# Kukkonen–Overhauser interaction, Yarlagadda–Giuliani self-energy and the spin-fluctuation part of the lifetime

## 1. Premises and conventions

The system is a three-dimensional gas of electrons of mass $m$ and density $n$ at zero temperature, in a uniform neutralising background of volume $\Omega$. In SI units the Coulomb interaction is $v(q)=e^2/(\varepsilon_0q^2)$. Frequencies are expressed as energies, so that a perturbation varies as $e^{i\mathbf q\cdot\mathbf r-i\omega t/\hbar}$, and $\eta$ is a positive infinitesimal. Free-electron energies are measured from the Fermi level:

$$\xi_k=\frac{\hbar^2k^2}{2m}-E_F,\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad k_F=(3\pi^2n)^{1/3}.$$

The occupation $n_k$ is 1 for $k<k_F$ and 0 otherwise. The density of states per volume at the Fermi level, for both spins together, is $N_0=mk_F/(\pi^2\hbar^2)$. The symbol $\int_{\mathbf q}$ stands for $\int d^3q/(2\pi)^3$.

The Pauli matrices $\sigma^a$ ($a=x,y,z$) have eigenvalues $\pm1$, and $\sigma^0$ is the unit matrix. The index $\mu$ runs over $0,x,y,z$. The densities are $\rho_\mu=\psi^\dagger\sigma^\mu\psi$, so that $\rho_0=n_\uparrow+n_\downarrow$ and $\rho_z=n_\uparrow-n_\downarrow$. A spin-dependent potential energy is written $\sum_\mu U_\mu\sigma^\mu$.

**P1 (medium).** The gas is unpolarised, homogeneous, isotropic and invariant under spin rotations. It responds linearly and is stable: its retarded response functions are analytic in the upper half of the $\omega$ plane, and their static values are finite and negative for $q>0$.

**P2 (local fields).** The electrons respond like free electrons to the sum of the applied potential and an induced potential. For a spin-up electron the induced potential is

$$U^{\rm ind}_\uparrow=v\left[(1-G_{\uparrow\uparrow})\,\delta n_\uparrow+(1-G_{\uparrow\downarrow})\,\delta n_\downarrow\right],$$

and for a spin-down electron $\delta n_\uparrow$ and $\delta n_\downarrow$ are interchanged. The local-field factors $G_{\uparrow\uparrow}$ and $G_{\uparrow\downarrow}$ represent exchange and correlation. They are taken to be real, continuous, bounded functions of $q$, independent of frequency, whose products with $v$ stay finite as $q\to0$.

**P3 (selected electrons).** An electron singled out from the gas acts on the medium, and is acted on by it, through the couplings of P2. Two selected electrons act directly on each other through the bare $v$. Exchange between these two is left to the antisymmetry of their state.

**P4 (self-energy).** The self-energy is taken to first order in the resulting effective interaction, with free propagators. The lifetime is evaluated at the free-electron energy $E=\xi_k$.

## 2. Find the charge and spin responses

In a free gas, a potential $U_\nu\sigma^\nu$ changes $\rho_\mu$ in proportion to $\operatorname{tr}(\sigma^\mu\sigma^\nu)=2\delta_{\mu\nu}$. The four channels therefore decouple, and first-order perturbation theory gives $\delta\rho_\mu=\chi_0U_\mu$ with the Lindhard function

$$\chi_0(q,\omega)=2\int_{\mathbf p}\frac{n_p-n_{|\mathbf p+\mathbf q|}}{\omega+\xi_p-\xi_{|\mathbf p+\mathbf q|}+i\eta}.\tag{1}$$

In this convention $\chi_0$ contains both spins, $\chi_0(q,0)<0$, and $\operatorname{Im}\chi_0\le0$ for $\omega>0$.

Define $G_\pm=\tfrac12(G_{\uparrow\uparrow}\pm G_{\uparrow\downarrow})$. Inserting $G_{\uparrow\uparrow}=G_++G_-$ and $G_{\uparrow\downarrow}=G_+-G_-$ into P2 gives

$$U^{\rm ind}_{\uparrow,\downarrow}=v(1-G_+)\,\delta\rho_0\mp vG_-\,\delta\rho_z ,$$

with the upper sign for spin up. The second term is the matrix $-vG_-\,\delta\rho_z\,\sigma^z$. By spin-rotation invariance the same coefficient holds along $x$ and $y$. Hence

$$U^{\rm ind}=\sum_\mu f_\mu\,\delta\rho_\mu\,\sigma^\mu,\qquad f_0=f_+\equiv v(1-G_+),\qquad f_a=f_-\equiv-vG_- .\tag{2}$$

By P2, an applied potential $U_\mu$ produces $\delta\rho_\mu=\chi_0(U_\mu+f_\mu\delta\rho_\mu)$. Solving for the density gives $\delta\rho_\mu=\chi_0U_\mu/(1-f_\mu\chi_0)$. The charge response ($\mu=0$) and the spin response ($\mu=x,y,z$) are thus

$$\chi_C=\frac{\chi_0}{1-v(1-G_+)\chi_0},\qquad \chi_S=\frac{\chi_0}{1+vG_-\chi_0}.\tag{3}$$

The stability premise makes both denominators positive at $\omega=0$. For $G_->0$ the static denominator of $\chi_S$ is smaller than 1, so the spin response is enhanced over that of the free gas.

## 3. Derive the interaction between two electrons

Let electron 2 pass from the plane-wave state $(\mathbf k',\beta)$ to $(\mathbf k'-\mathbf q,\beta')$ and give up the energy $\omega$. Its transition densities vary as $e^{i\mathbf q\cdot\mathbf r-i\omega t/\hbar}$, with amplitudes

$$\rho^{(2)}_\mu=(\sigma^\mu)_{\beta'\beta}/\Omega .$$

**Step 1.** By P3 and (2), electron 2 applies the potential $f_\mu\rho^{(2)}_\mu$ to the medium.

**Step 2.** The functions (3) already contain the action of the medium on itself, so the induced densities are

$$\delta\rho_0=\chi_Cf_+\rho_0^{(2)},\qquad \delta\rho_a=\chi_Sf_-\rho_a^{(2)} .$$

**Step 3.** Electron 1 feels the bare potential of electron 2 together with the potential (2) of these induced densities:

$$U^{(1)}=\left(v+f_+^2\chi_C\right)\rho_0^{(2)}\sigma^0+f_-^2\chi_S\sum_a\rho_a^{(2)}\sigma^a .$$

Each coupling appears squared because it acts once when the medium is polarised and once when the polarisation is felt.

**Step 4.** The matrix element of $U^{(1)}$ for electron 1 going from $\mathbf k$ to $\mathbf k+\mathbf q$ is $W/\Omega$, where $W$ is an operator on the two spins. With $\boldsymbol\sigma$ for electron 1 and $\boldsymbol\sigma'$ for electron 2, this operator is the **Kukkonen–Overhauser interaction**:

$$\boxed{W=v+[v(1-G_+)]^2\chi_C+\boldsymbol\sigma\cdot\boldsymbol\sigma'\,(vG_-)^2\chi_S}\tag{4}$$

Write it as $W=W_C+W_S\,\boldsymbol\sigma\cdot\boldsymbol\sigma'$, with $W_C=v+f_+^2\chi_C$ and $W_S=f_-^2\chi_S$. The operator that interchanges the two spins is $P=\tfrac12(1+\boldsymbol\sigma\cdot\boldsymbol\sigma')$, so $W=W_C-W_S+2W_SP$. The amplitude is therefore $W_C+W_S$ for parallel spins, $W_C-W_S$ for antiparallel spins that keep their directions, and $2W_S$ for antiparallel spins that both flip.

Since $P=1$ in the triplet and $P=-1$ in the singlet,

$$W_{\rm triplet}=W_C+W_S,\qquad W_{\rm singlet}=W_C-3W_S .$$

At $\omega=0$, P1 gives $W_S\le0$. The static spin term is thus attractive in the triplet and repulsive, with three times the magnitude, in the singlet.

## 4. Derive the self-energy

The time-ordered free propagator is the unit matrix in spin times

$$\mathcal G_0(p,E)=\frac{1-n_p}{E-\xi_p+i\eta}+\frac{n_p}{E-\xi_p-i\eta}.$$

The Feynman rules require time-ordered response functions, which for real $\omega$ are $\chi^T(q,\omega)=\chi(q,|\omega|)$. A superscript $T$ on $W$ denotes the same replacement.

At first order there is a direct term and an exchange term. In the direct term, one vertex of $W$ is closed by a loop over the occupied states. Its spin part vanishes because $\operatorname{tr}\sigma^a=0$. Its charge part is independent of $k$ and $E$ and is absorbed in the zero of energy.

In the exchange term, both vertices lie on the same electron line. With $p=|\mathbf k-\mathbf q|$,

$$\Sigma(k,E)=i\int_{\mathbf q}\int\frac{d\omega}{2\pi}\,e^{i0^+(E-\omega)}\left[W_C^T\,\sigma^0\mathcal G_0\sigma^0+W_S^T\sum_a\sigma^a\mathcal G_0\sigma^a\right],$$

where $\mathcal G_0=\mathcal G_0(p,E-\omega)$. In the unpolarised gas $\mathcal G_0$ commutes with the Pauli matrices, and $\sum_a\sigma^a\sigma^a=3\sigma^0$. The self-energy is therefore a multiple of the unit matrix, the **Yarlagadda–Giuliani self-energy**:

$$\boxed{\begin{aligned}\Sigma(k,E)=i\int_{\mathbf q}\int\frac{d\omega}{2\pi}\,&e^{i0^+(E-\omega)}\,\mathcal G_0(p,E-\omega)\\&\times\left\{v+[v(1-G_+)]^2\chi_C^T+3(vG_-)^2\chi_S^T\right\}\end{aligned}}\tag{5}$$

Of the factor 3, one unit comes from $\sigma^z$, which preserves the spin of an electron quantised along $z$. The other two come from $\sigma^x$ and $\sigma^y$, which flip it.

For $G_+=G_-=0$ the spin term vanishes, and the braces become

$$v+\frac{v^2\chi_0^T}{1-v\chi_0^T}=\frac{v}{1-v\chi_0^T}\equiv W_0 .$$

This is the screened interaction of the random-phase approximation, so (5) reduces to the $G_0W_0$ self-energy.

## 5. Carry out the frequency integral

The functions (3) are analytic in the upper half plane and vanish at large $|\omega|$. The Kramers–Kronig relations then give, for each of them,

$$\chi^T(q,\omega)=\int_0^\infty d\nu\,S(q,\nu)\left[\frac1{\omega-\nu+i\eta}-\frac1{\omega+\nu-i\eta}\right],$$

with the spectral weight $S=-\operatorname{Im}\chi/\pi$. Three integrals are needed.

**Bare term.** With $E'=E-\omega$, the convergence factor closes the contour in the upper half of the $E'$ plane, where $\mathcal G_0$ has a pole if the state is occupied. Thus $i\int(dE'/2\pi)\,e^{i0^+E'}\mathcal G_0=i\cdot i\,n_p=-n_p$.

**Empty intermediate state.** The pole of $\mathcal G_0(p,E-\omega)$ lies in the upper half of the $\omega$ plane. Closing the contour below, clockwise, encloses the pole $\omega=\nu-i\eta$ of the square bracket, which has residue $+1$. The factor is $i(-2\pi i)/(2\pi)=1$, and the result is $1/(E-\xi_p-\nu+i\eta)$.

**Occupied intermediate state.** The pole of $\mathcal G_0$ lies in the lower half plane. Closing above encloses $\omega=-\nu+i\eta$, where the bracket has residue $-1$. The factor is $i(2\pi i)(-1)/(2\pi)=1$, and the result is $1/(E-\xi_p+\nu-i\eta)$.

Adding the three parts gives

$$\Sigma(k,E)=-\int_{\mathbf q}v\,n_p+\int_{\mathbf q}\int_0^\infty d\nu\,B(q,\nu)\left[\frac{1-n_p}{E-\xi_p-\nu+i\eta}+\frac{n_p}{E-\xi_p+\nu-i\eta}\right],\tag{6}$$

$$B(q,\nu)=-\frac1\pi\left[f_+^2\operatorname{Im}\chi_C+3f_-^2\operatorname{Im}\chi_S\right].\tag{7}$$

The first term of (6) is the Fock exchange energy. The first fraction has the energy denominator for the emission of a fluctuation of energy $\nu$ by the electron. The second fraction removes the second-order energy of the process in which an electron of the Fermi sea emits a fluctuation and enters the state $\mathbf k$, a process that the added electron blocks.

## 6. Obtain the lifetime

Take an electron above the Fermi surface, with $\xi\equiv\xi_k>0$. Its amplitude decays as $e^{\operatorname{Im}\Sigma\,t/\hbar}$, so its occupation decays with the lifetime $\tau$ given by $\hbar/\tau=-2\operatorname{Im}\Sigma(k,\xi)$.

The second denominator in (6) cannot vanish, because $\xi$, $-\xi_p$ and $\nu$ are all positive. The first gives $-\pi\delta(\xi-\xi_p-\nu)$. Therefore

$$\frac\hbar\tau=2\pi\int_{\mathbf q}B(q,\xi-\xi_p),\qquad 0<\xi_p<\xi .$$

Let $\theta$ be the angle between $\mathbf q$ and $\mathbf k$. The energy transfer is $\omega=\xi-\xi_p=\hbar^2(2kq\cos\theta-q^2)/(2m)$, so $d\cos\theta=m\,d\omega/(\hbar^2kq)$ at fixed $q$. At fixed $\omega$ the final wave number is $p=(k^2-2m\omega/\hbar^2)^{1/2}$, and $q$ runs from $k-p$ to $k+p$. With $\int_{\mathbf q}=(4\pi^2)^{-1}\int q^2dq\,d\cos\theta$,

$$\frac\hbar\tau=\frac{m}{2\pi\hbar^2k}\int_0^\xi d\omega\int_{k-p}^{k+p}q\,dq\,B(q,\omega).\tag{8}$$

**Spectral weight.** Assume that $\xi$ is below the threshold for emitting an undamped collective mode, so that the denominators in (3) do not vanish in the region of integration. For real $f$, multiplying numerator and denominator by $1-f\chi_0^*$ gives

$$\operatorname{Im}\frac{\chi_0}{1-f\chi_0}=\frac{\operatorname{Im}\chi_0}{|1-f\chi_0|^2}.$$

Equation (7) then becomes

$$B=-\frac{\operatorname{Im}\chi_0}{\pi}\left(|A_+|^2+3|A_-|^2\right),\qquad A_\pm=\frac{f_\pm}{1-f_\pm\chi_0}.\tag{9}$$

Both terms are non-negative. The rate is thus a sum of a charge rate and a spin rate, $1/\tau=1/\tau_C+1/\tau_S$, and the spin term shortens the lifetime whenever $G_-\neq0$ in the region of integration.

**Low-energy form of $\operatorname{Im}\chi_0$.** The imaginary part of (1) contains $-\pi\delta(\omega+\xi_p-\xi_{|\mathbf p+\mathbf q|})$. For small $\omega$ the difference of occupations becomes $\omega\,\delta(\xi_p)$, which puts $\mathbf p$ on the Fermi surface. With $c$ the cosine of the angle between $\mathbf p$ and $\mathbf q$,

$$\operatorname{Im}\chi_0\to-\pi\omega N_0\int_{-1}^1\frac{dc}2\,\delta\!\left(\frac{\hbar^2(2k_Fqc+q^2)}{2m}\right)=-\frac{m^2\omega}{2\pi\hbar^4q},\qquad q<2k_F.\tag{10}$$

**Static form of $\chi_0$.** Set $\omega=0$ in (1) and substitute $\mathbf p\to-\mathbf p-\mathbf q$ in the second occupation number, which makes the two terms equal. Integration over angles gives $\chi_0(q,0)=-N_0L(x)$, where $x=q/(2k_F)$ and

$$L(x)=\frac1{2x}\int_0^1y\ln\left|\frac{y+x}{y-x}\right|dy=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.\tag{11}$$

For $x\le1$, expanding the logarithm gives $L=1-\sum_{j\ge1}x^{2j}/(4j^2-1)$. Hence $L$ falls monotonically from 1 at $x=0$ to $1/2$ at $x=1$.

**Leading order in $\xi$.** As $\xi\to0$, $k$ tends to $k_F$, the limits of $q$ tend to 0 and $2k_F$, and $A_\pm$ take their static values. The factor $q$ in (8) cancels the $1/q$ in (10), and $\int_0^\xi\omega\,d\omega=\xi^2/2$. This leaves

$$\frac\hbar\tau=\frac{m^3\xi^2}{8\pi^3\hbar^6k_F}\int_0^{2k_F}dq\left[A_+^2(q,0)+3A_-^2(q,0)\right].$$

Introduce the dimensionless amplitudes $a_\pm=N_0A_\pm(q,0)$ and put $dq=2k_F\,dx$. The prefactor becomes $m^3\xi^2/(4\pi^3\hbar^6N_0^2)=\pi\xi^2/(8E_F)$, so

$$\boxed{\frac\hbar\tau=\frac\pi8\,\frac{\xi^2}{E_F}\,(I_C+I_S)},\qquad I_C=\int_0^1a_+^2\,dx,\qquad I_S=3\int_0^1a_-^2\,dx.\tag{12}$$

To make the amplitudes explicit, write $N_0v=\lambda/x^2$, where $\lambda=1/(\pi k_Fa_0)$ and $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$. Then

$$a_+=\frac{\lambda(1-G_+)}{x^2+\lambda(1-G_+)L},\qquad a_-=-\frac{\lambda G_-}{x^2-\lambda G_-L}.\tag{13}$$

Equation (12) holds under P1–P4, to leading order in $\xi/E_F$, provided the static spin response stays finite as $q\to0$, so that $a_-$ is bounded and $I_S$ is finite. Both rates are proportional to $\xi^2$, so the spin share $I_S/(I_C+I_S)$ is independent of the excitation energy at this order.

## 7. Examine two limiting cases

**High density without local fields.** For $G_\pm=0$ we have $I_S=0$, and $I_C$ becomes

$$I_0=\int_0^1\frac{\lambda^2\,dx}{(x^2+\lambda L)^2}.\tag{14}$$

For $\lambda\to0$, substitute $x=\sqrt\lambda\,y$. Then $L\to1$ at fixed $y$, and $I_0\to\sqrt\lambda\int_0^\infty dy/(1+y^2)^2=\pi\sqrt\lambda/4$. The plasmon energy $E_{\rm pl}=\hbar\sqrt{ne^2/(\varepsilon_0m)}$ satisfies $\sqrt\lambda=\sqrt3\,E_{\rm pl}/(4E_F)$. Equation (12) therefore gives the Quinn–Ferrell formula,

$$\frac\hbar\tau=\frac{\sqrt3\,\pi^2}{128}\,E_{\rm pl}\left(\frac{\xi}{E_F}\right)^2 .$$

**Weak contact interaction.** Define the spin operator $A=A_++A_-\,\boldsymbol\sigma\cdot\boldsymbol\sigma'$. On the four two-spin states, $\boldsymbol\sigma\cdot\boldsymbol\sigma'$ has trace 0 and its square has trace 12, so

$$\tfrac14\operatorname{tr}(A^\dagger A)=|A_+|^2+3|A_-|^2 .$$

Equations (8) and (9) are thus the golden rule for scattering with amplitude $A$ from a partner that is counted as distinguishable, averaged over initial spins and summed over final spins.

Now replace $v$ by a small constant $U$. Direct and exchange terms cancel for parallel spins, so to lowest order $G_{\uparrow\uparrow}=1$ and $G_{\uparrow\downarrow}=0$. Then $f_\pm=\pm U/2$, and the weight in (9) is $U^2/4+3U^2/4=U^2$.

In the golden rule applied directly to the contact interaction, the half of the partners that has opposite spin scatters with amplitude $U$, and the weight is $U^2/2$. Equation (5) gives twice this rate. The reason is that here $A=U(1-P)$ is already antisymmetrised, so the sum over a distinguishable partner counts each final pair of states twice. P1–P4 consequently define a model, which is not an order-by-order expansion in the bare interaction.

## 8. Numerical illustration: two model alkali-type metals

Take two electron gases with the free-electron mass and the assumed density parameters $r_s$ = 3 and $r_s$ = 4, where $4\pi(r_sa_0)^3/3=1/n$. They are model metals of the kind of Li and Na, and all results below belong to the model. The definition of $r_s$ gives

$$k_F=\frac{(9\pi/4)^{1/3}}{r_sa_0},\qquad \lambda=\frac{r_s}{\pi(9\pi/4)^{1/3}}.$$

On the interval $0\le x\le1$ that enters (12), assume $G_\pm=\gamma_\pm x^2$, with the assumed coefficients $\gamma_+$ = 1 and $\gamma_-$ = 0.6 at both densities. With $s=\lambda\gamma_-$, the amplitudes (13) become

$$a_+=\frac{\lambda(1-\gamma_+x^2)}{x^2+\lambda(1-\gamma_+x^2)L(x)},\qquad a_-=-\frac{s}{1-sL(x)}.$$

The charge denominator is positive on this interval because $1-\gamma_+x^2\ge0$. The spin denominator is at least $1-s$, which is positive for both gases. By (3), the static spin response at $q\to0$ is enhanced by the factor $1/(1-s)$.

The integrals in (12) and (14) are evaluated by quadrature with $L$ from (11). The lifetimes refer to an electron $\xi$ = 0.1 eV above the Fermi level. Each is $8\hbar E_F/(\pi\xi^2I)$, with $I$ equal to $I_0$, $I_C$, $I_S$ or $I_C+I_S$.

| Quantity | $r_s$ = 3 | $r_s$ = 4 |
|---|---|---|
| $k_F$ (1/nm) | 12.1 | 9.07 |
| $E_F$ (eV) | 5.57 | 3.13 |
| $\lambda$ | 0.498 | 0.663 |
| $s$ | 0.299 | 0.398 |
| $1/(1-s)$ | 1.43 | 1.66 |
| $I_0$ | 0.544 | 0.619 |
| $I_C$ | 0.449 | 0.498 |
| $I_S$ | 0.491 | 1.13 |
| $G_0W_0$ lifetime (ps) | 1.71 | 0.849 |
| $\tau_C$ (ps) | 2.08 | 1.05 |
| $\tau_S$ (ps) | 1.90 | 0.465 |
| $\tau$ (ps) | 0.994 | 0.323 |

In both gases $I_C<I_0$, so the charge local field by itself lengthens the lifetime relative to $G_0W_0$. The spin term outweighs this change: the full lifetime is 0.579 times the $G_0W_0$ value in the denser gas and 0.380 times that value in the more dilute gas.

The density parameter $r_s$ is varied continuously in the figure, which shows the four lifetimes at fixed $\xi$ = 0.1 eV, $\gamma_+$ = 1 and $\gamma_-$ = 0.6, with the two tabulated gases marked. The charge part $\tau_C$ stays a little above the $G_0W_0$ lifetime, while the spin part $\tau_S$ falls much more steeply and crosses $\tau_C$ just below $r_s$ = 3. The full lifetime $\tau$ therefore becomes an ever smaller fraction of the $G_0W_0$ value as the gas is diluted.

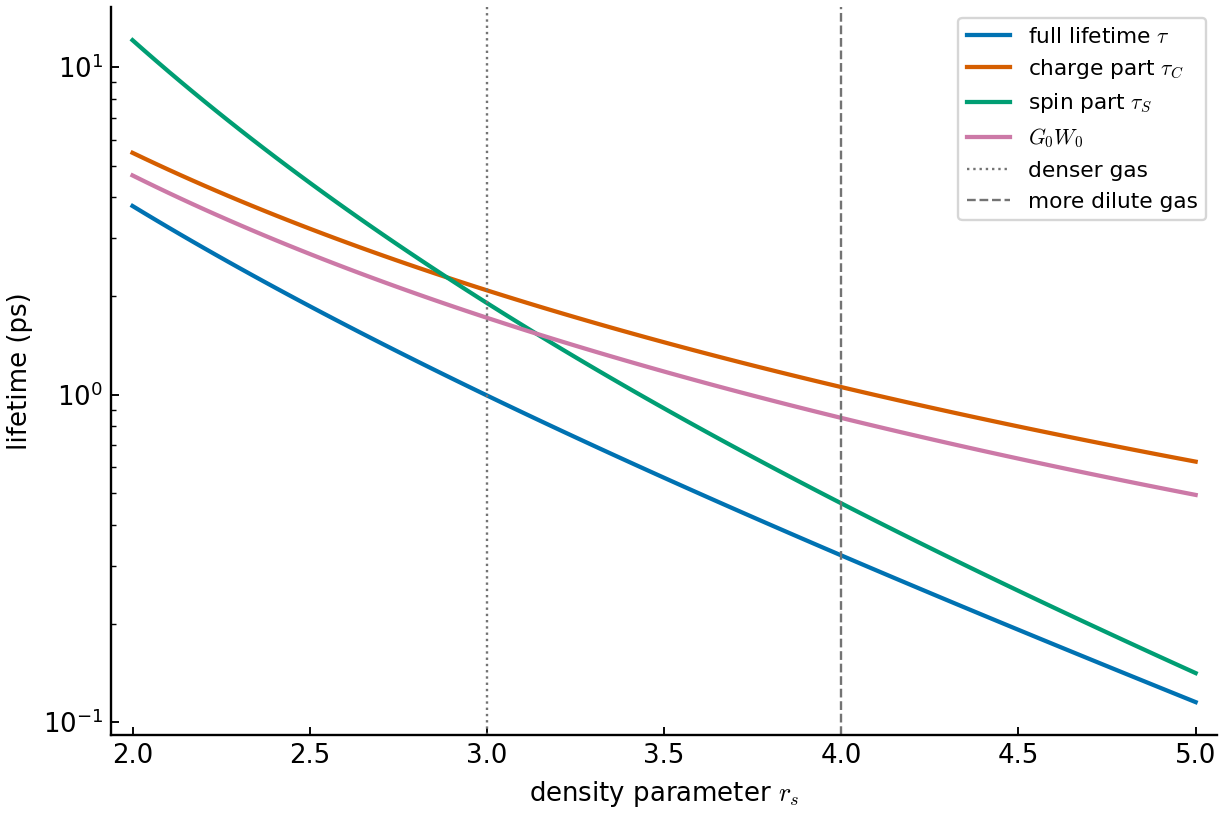

With $\chi_0$ in place of $\chi_S$, the spin integral would be $3s^2$. The enhancement of the spin response multiplies it by 1.83 and 2.37, respectively. In the model, spin fluctuations supply 52.2 % of the decay rate at $r_s$ = 3 and the larger share of 69.4 % at $r_s$ = 4.